\section*{Cubic fine structure of a $^6S$ ion}

\subsection*{1. Premises and conventions}

An ion with a half-filled $d$ shell in the term $^6S$ sits on a site of full cubic symmetry $O_h$. Its ground multiplet is described by the six states of a spin $S=5/2$. The nucleus has no spin, and the Zeeman term is isotropic and linear in the field, with $g>0$:
\begin{equation}
H=g\mu_B\,\mathbf B\cdot\mathbf S+H_c .
\label{ham}
\end{equation}
The axes $x,y,z$ are the cube axes. Spin operators are dimensionless, $M$ is a spin projection, and $l,m,n$ are the direction cosines of $\mathbf B$.

\textbf{Predict first.} How many parameters can $H_c$ contain? Think of the tensor ranks that fit into a six-dimensional spin space.

Operators on the six states have ranks 0 to 5. Without a field, $H_c$ is even under time reversal, which sends $\mathbf S$ to $-\mathbf S$, so odd ranks drop out. Rank 0 shifts all levels equally and is set to zero. Rank 2 splits under $O_h$ into $E_g+T_{2g}$ and has no invariant part. Rank 4 splits into $A_{1g}+E_g+T_{1g}+T_{2g}$ and has one invariant. One parameter therefore remains. It is called $a$ and defined by
\begin{equation}
H_c=\frac a6\left(S_x^4+S_y^4+S_z^4-K\right),
\label{quartic}
\end{equation}
where the number $K$ makes the trace vanish. Section 4 shows that the bracket has pure rank 4.

\subsection*{2. The matrix of $H_c$}

Insert $S_x=(S_++S_-)/2$ and $S_y=(S_+-S_-)/(2i)$. In the sum of the fourth powers, products with an odd number of $S_-$ cancel and the others double:
\begin{equation}
S_x^4+S_y^4=\frac18\left(S_+^4+S_-^4+D\right).
\label{ladder}
\end{equation}
Here $D$ is the sum of the six orderings of two $S_+$ and two $S_-$.

\textbf{Predict.} Which of these terms are diagonal in $M$, and which pairs of states do the others connect?

Each ordering in $D$ goes up twice and down twice, so $D$ is diagonal. The operators $S_\pm^4$ change $M$ by $\pm4$ and connect $5/2$ with $-3/2$, and $3/2$ with $-5/2$.

To evaluate $D$, use the squared ladder elements
\begin{equation}
|\langle M+1|S_+|M\rangle|^2=S(S+1)-M(M+1).
\end{equation}
From the lowest link to the highest they are $5,8,9,8,5$. For a given $M$, let $u$ and $d$ be the values of the links just above and just below, and $u'$ and $d'$ those of the next links outward. A missing link counts as zero. Two orderings pass through the second neighbours and give $uu'$ and $dd'$. Two stay on one link and give $u^2$ and $d^2$. The last two use one link on each side and give $ud$ each. Hence
\begin{equation}
D_M=(u+d)^2+uu'+dd' .
\label{paths}
\end{equation}
The diagonal element of $S_x^4+S_y^4+S_z^4$ is $Q_M=D_M/8+M^4$:
\begin{equation}
\begin{array}{c|cccc|c|c}
|M| & u & d & u' & d' & D_M & Q_M\\ \hline
5/2 & 0&5&0&8& 65 & 47.1875\\
3/2 & 5&8&0&9& 241 & 35.1875\\
1/2 & 8&9&5&8& 401 & 50.1875
\end{array}
\end{equation}
The links are listed for positive $M$. Reversing the sign of $M$ exchanges up and down and leaves $D_M$ unchanged.

Each row stands for two states, so $K$ is the mean of the three values of $Q_M$, $K=44.1875$. The differences $Q_M-K$ are $3,-9,6$. Multiplication by $a/6$ gives the diagonal elements $\varepsilon_M$ of $H_c$:
\begin{equation}
\varepsilon_{\pm5/2}=\frac a2,\qquad
\varepsilon_{\pm3/2}=-\frac{3a}2,\qquad
\varepsilon_{\pm1/2}=a .
\label{eps}
\end{equation}
The off-diagonal element is
\begin{equation}
\langle 5/2|H_c|-3/2\rangle
=\frac a6\cdot\frac18\sqrt{8\cdot9\cdot8\cdot5}
=\frac{\sqrt5}{2}\,a ,
\label{off}
\end{equation}
and the element between $3/2$ and $-5/2$ is the same.

\paragraph{The Stevens form.} The Stevens operators of this problem are defined by
\begin{align}
O_4^0&=35S_z^4-[30S(S+1)-25]S_z^2\nonumber\\
&\quad+3S^2(S+1)^2-6S(S+1),\\
O_4^4&=\tfrac12\left(S_+^4+S_-^4\right).
\end{align}
With $S(S+1)=35/4$ the first one has the diagonal elements
\begin{equation}
35M^4-237.5\,M^2+177.1875,
\end{equation}
which equal $60$, $-180$ and $120$ for $|M|=5/2,3/2,1/2$. Division by 120 reproduces the numbers in \eqref{eps}. The off-diagonal part of \eqref{quartic} is $(a/6)(O_4^4/4)=5a\,O_4^4/120$. Therefore, for $S=5/2$,
\begin{equation}
H_c=\frac a{120}\left(O_4^0+5O_4^4\right).
\label{stevens}
\end{equation}

\subsection*{3. Levels without a field}

\textbf{Predict.} The states $\pm1/2$ have no partner four steps away. Where do they lie, and what must the other four energies add up to?

The states $\pm1/2$ are eigenstates with energy $a$. Since $H_c$ has zero trace, the other four energies add up to $-2a$. They come from two equal blocks. In the basis $|5/2\rangle,|-3/2\rangle$ the block is
\begin{equation}
a\begin{pmatrix}1/2&\sqrt5/2\\ \sqrt5/2&-3/2\end{pmatrix}.
\end{equation}
With $E=\lambda a$, its trace $-1$ and determinant $-3/4-5/4=-2$ give
\begin{equation}
\lambda^2+\lambda-2=(\lambda-1)(\lambda+2)=0 .
\end{equation}
Each block contributes one level at $a$ and one at $-2a$. The six states form a quartet at $+a$ and a doublet at $-2a$, separated by $3|a|$.

\paragraph{Symmetry labels.} For half-integer spin the cubic double group has the two-dimensional representations $\Gamma_6,\Gamma_7$ and the four-dimensional $\Gamma_8$. For a rotation by $\pi/2$, their traces are $\sqrt2,-\sqrt2,0$. For a rotation by $2\pi/3$, they are $1,1,-1$.

The eigenvector of the block at $\lambda=-2$ is
\begin{equation}
\frac{1}{\sqrt6}\left(|5/2\rangle-\sqrt5\,|-3/2\rangle\right).
\end{equation}
A rotation by $\pi/2$ about $z$ multiplies $|M\rangle$ by $e^{-iM\pi/2}$. Both components acquire the same phase, $e^{-5i\pi/4}=e^{3i\pi/4}$. The partner from the other block acquires the conjugate phase, so the trace over the doublet is $2\cos(3\pi/4)=-\sqrt2$. The doublet is $\Gamma_7$.

For the rotation by $2\pi/3$, the trace over all six states is
\begin{equation}
2\left(\cos\frac{\pi}{3}+\cos\pi+\cos\frac{5\pi}{3}\right)=0 .
\end{equation}
The doublet contributes $1$, which leaves $-1$ for the quartet. Two two-dimensional representations would give $2$. The quartet is therefore $\Gamma_8$:
\begin{equation}
E(\Gamma_7)=-2a,\qquad E(\Gamma_8)=+a .
\label{zero}
\end{equation}

\subsection*{4. A strong field in any direction}

Now let $g\mu_BB\gg|a|$, with $\mathbf B$ along the unit vector $\mathbf n=(l,m,n)$. The Zeeman term has six distinct levels, labelled by the projection $M$ on $\mathbf n$. To first order, each is shifted by the diagonal element of $H_c$ in its own state.

\textbf{Predict.} Must the three diagonal elements be calculated anew for every direction, or does one common factor carry the angular dependence?

One factor suffices. To prove it, consider the polynomial
\begin{equation}
f(\mathbf r)=x^4+y^4+z^4-\tfrac35r^4 .
\end{equation}
Its Laplacian is $12r^2-\tfrac35\cdot20r^2=0$, so $f$ is a harmonic polynomial of degree 4. Replace each product of coordinates by the average of the corresponding products of spin components over all orderings. This replacement is linear. It also commutes with rotations, because $\mathbf S$ rotates as a vector. Harmonic polynomials of degree 4 thus become operators of rank 4.

Under this replacement $x^4$ becomes $S_x^4$, and likewise for $y$ and $z$. The image of $r^4$ commutes with all rotations and is a number on the six states. The image of $f$ has rank 4 and hence zero trace. It is therefore the bracket in \eqref{quartic}, which proves the statement made in Section 1.

Next choose axes $\xi,\eta,\zeta$ with $\zeta$ along $\mathbf n$. In these axes $f$ is a sum of nine parts with $q=-4,\dots,4$, where a part is multiplied by a phase proportional to $q$ in the exponent when the axes turn about $\zeta$. The corresponding operator $T_q$ obeys $[S_\zeta,T_q]=qT_q$. Taking matrix elements gives
\begin{equation}
(M'-M-q)\langle M'|T_q|M\rangle=0 .
\end{equation}
Diagonal elements come from $q=0$ alone.

\textbf{Predict.} How can the size of the $q=0$ part be found without carrying out the rotation?

Evaluate $f$ on the $\zeta$ axis. Every part with $q\neq0$ contains a factor $\xi+i\eta$ or $\xi-i\eta$ and vanishes there. The $q=0$ part is a fixed polynomial in $\zeta$ and $r$ times a coefficient, and this coefficient is proportional to $f(\mathbf n)$. The diagonal elements for direction $\mathbf n$ are therefore those for direction $z$ multiplied by
\begin{equation}
p=\frac{f(\mathbf n)}{f(\hat{\mathbf z})} .
\end{equation}
Write $\phi=l^2m^2+m^2n^2+n^2l^2$. Squaring $l^2+m^2+n^2=1$ gives $l^4+m^4+n^4=1-2\phi$. Hence $f(\mathbf n)=\tfrac25-2\phi$ and $f(\hat{\mathbf z})=\tfrac25$, so that
\begin{equation}
p=1-5\left(l^2m^2+m^2n^2+n^2l^2\right).
\label{p}
\end{equation}
The first-order energies are
\begin{equation}
E_M=g\mu_BB\,M+p\,\varepsilon_M .
\label{high}
\end{equation}

\subsection*{5. The five lines}

\textbf{Predict.} Use \eqref{eps} to find the line that does not move, and the sign of the shift for $5/2\leftrightarrow3/2$.

For a transition $M\leftrightarrow M-1$ the quantum is
\begin{equation}
h\nu=g\mu_BB+p\left(\varepsilon_M-\varepsilon_{M-1}\right)
=g\mu_BB+s\,pa ,
\label{quantum}
\end{equation}
with
\begin{equation}
\begin{array}{c|ccccc}
M\leftrightarrow M-1 & \frac52\leftrightarrow\frac32 & \frac32\leftrightarrow\frac12 & \frac12\leftrightarrow-\frac12 & -\frac12\leftrightarrow-\frac32 & -\frac32\leftrightarrow-\frac52\\ \hline
s & 2 & -\frac52 & 0 & \frac52 & -2
\end{array}
\label{lines}
\end{equation}
At fixed field the quanta are thus shifted by $0$, by $\pm2pa$ for $\pm5/2\leftrightarrow\pm3/2$, and by $\mp\tfrac52pa$ for $\pm3/2\leftrightarrow\pm1/2$. At fixed frequency, solving \eqref{quantum} for the field reverses the signs:
\begin{equation}
B=B_0-\frac{s\,pa}{g\mu_B},\qquad B_0=\frac{h\nu}{g\mu_B} .
\label{field}
\end{equation}

\paragraph{Angular range.} The inequality $(l^2+m^2+n^2)^2\ge3\phi$ gives $0\le\phi\le1/3$, so $-2/3\le p\le1$. The upper end belongs to $[001]$ and the lower to $[111]$. Along $[110]$, $\phi=1/4$ and $p=-1/4$.

\textbf{Predict.} Turn the field from $[001]$ towards $[110]$. Since $p$ changes sign, what happens to the five lines on the way?

They coincide to first order where $p=0$. Let $\theta$ be the angle from $[001]$ and $w=\sin^2\theta$. Then $l^2=m^2=w/2$ and $n^2=1-w$, so
\begin{equation}
\phi=\frac{w^2}{4}+w(1-w)=w-\frac34w^2 .
\end{equation}
Setting $\phi=1/5$ gives a quadratic equation with the roots $\tfrac23(1\pm\sqrt{2/5})$. Since $\sqrt{2/5}>1/2$, the root with the plus sign exceeds 1. The remaining root is
\begin{equation}
\sin^2\theta_0=\frac23\left(1-\sqrt{\frac25}\right),
\label{magic}
\end{equation}
and $\theta_0=29.7^\circ$.

The line shift $B-B_0$ at fixed frequency, in units of $a/(g\mu_B)$, is plotted to first order for three of the five lines as the field turns from $[001]$ to $[110]$; the remaining two are the mirror images of the outer curves about zero. The lines meet at $\theta_0$ and change sides there. They spread again up to $[111]$, at $\theta=54.7^\circ$, and draw closer towards $[110]$.

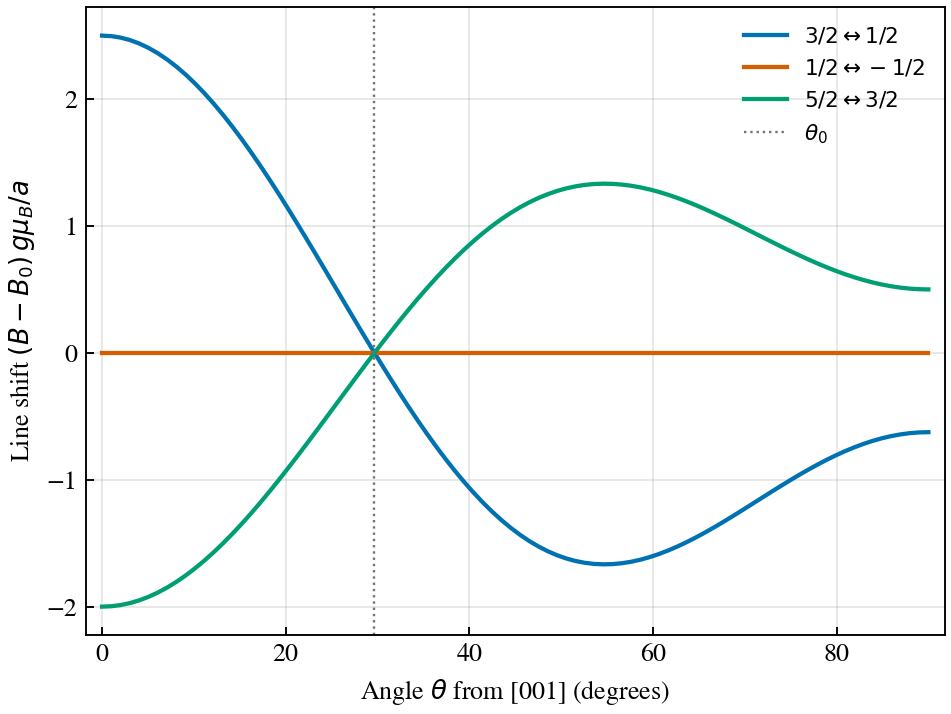

\subsection*{6. Numerical illustration: a model of Fe$^{3+}$ in MgO}

MgO has the rock-salt structure (compiled values, Miglio 2020), in which a cation site has symmetry $O_h$. The model places an Fe$^{3+}$ ion in the term $^6S$ on such a site and keeps the site cubic. It uses an assumed $a/(hc)=0.02$ cm$^{-1}$ and an assumed $g=2$. The results below are those of this model. The spectrometer frequency is $35$ GHz.

The splitting parameter corresponds to $a/h=600$ MHz, and the zero-field separation of $\Gamma_7$ and $\Gamma_8$ to $3a/h=1.80$ GHz. The unshifted line lies at $B_0=1250.3$ mT, and $a/(g\mu_B)=21.42$ mT.

\textbf{Predict.} With $\mathbf B$ along $[001]$, does the line $5/2\leftrightarrow3/2$ lie below or above $B_0$? What changes along $[111]$?

For $p=1$ and $a>0$, \eqref{field} puts it below $B_0$. Along $[111]$, $p$ is negative and the line moves above $B_0$. The resonance fields in mT are
\begin{equation}
\begin{array}{c|ccc}
\text{transition} & [001] & [110] & [111]\\ \hline
5/2\leftrightarrow3/2 & 1207.5 & 1261.0 & 1278.9\\
3/2\leftrightarrow1/2 & 1303.9 & 1236.9 & 1214.6\\
1/2\leftrightarrow-1/2 & 1250.3 & 1250.3 & 1250.3\\
-1/2\leftrightarrow-3/2 & 1196.8 & 1263.7 & 1286.0\\
-3/2\leftrightarrow-5/2 & 1293.2 & 1239.6 & 1221.8
\end{array}
\end{equation}

Diagonalising the complete matrix of \eqref{ham} tests the first-order step. With the field held at $B_0$ along $[111]$, first order gives the quantum of $5/2\leftrightarrow3/2$ as $34.201$ GHz, and the complete matrix gives $34.208$ GHz. For all five transitions at this field, the two calculations agree within one part in a thousand.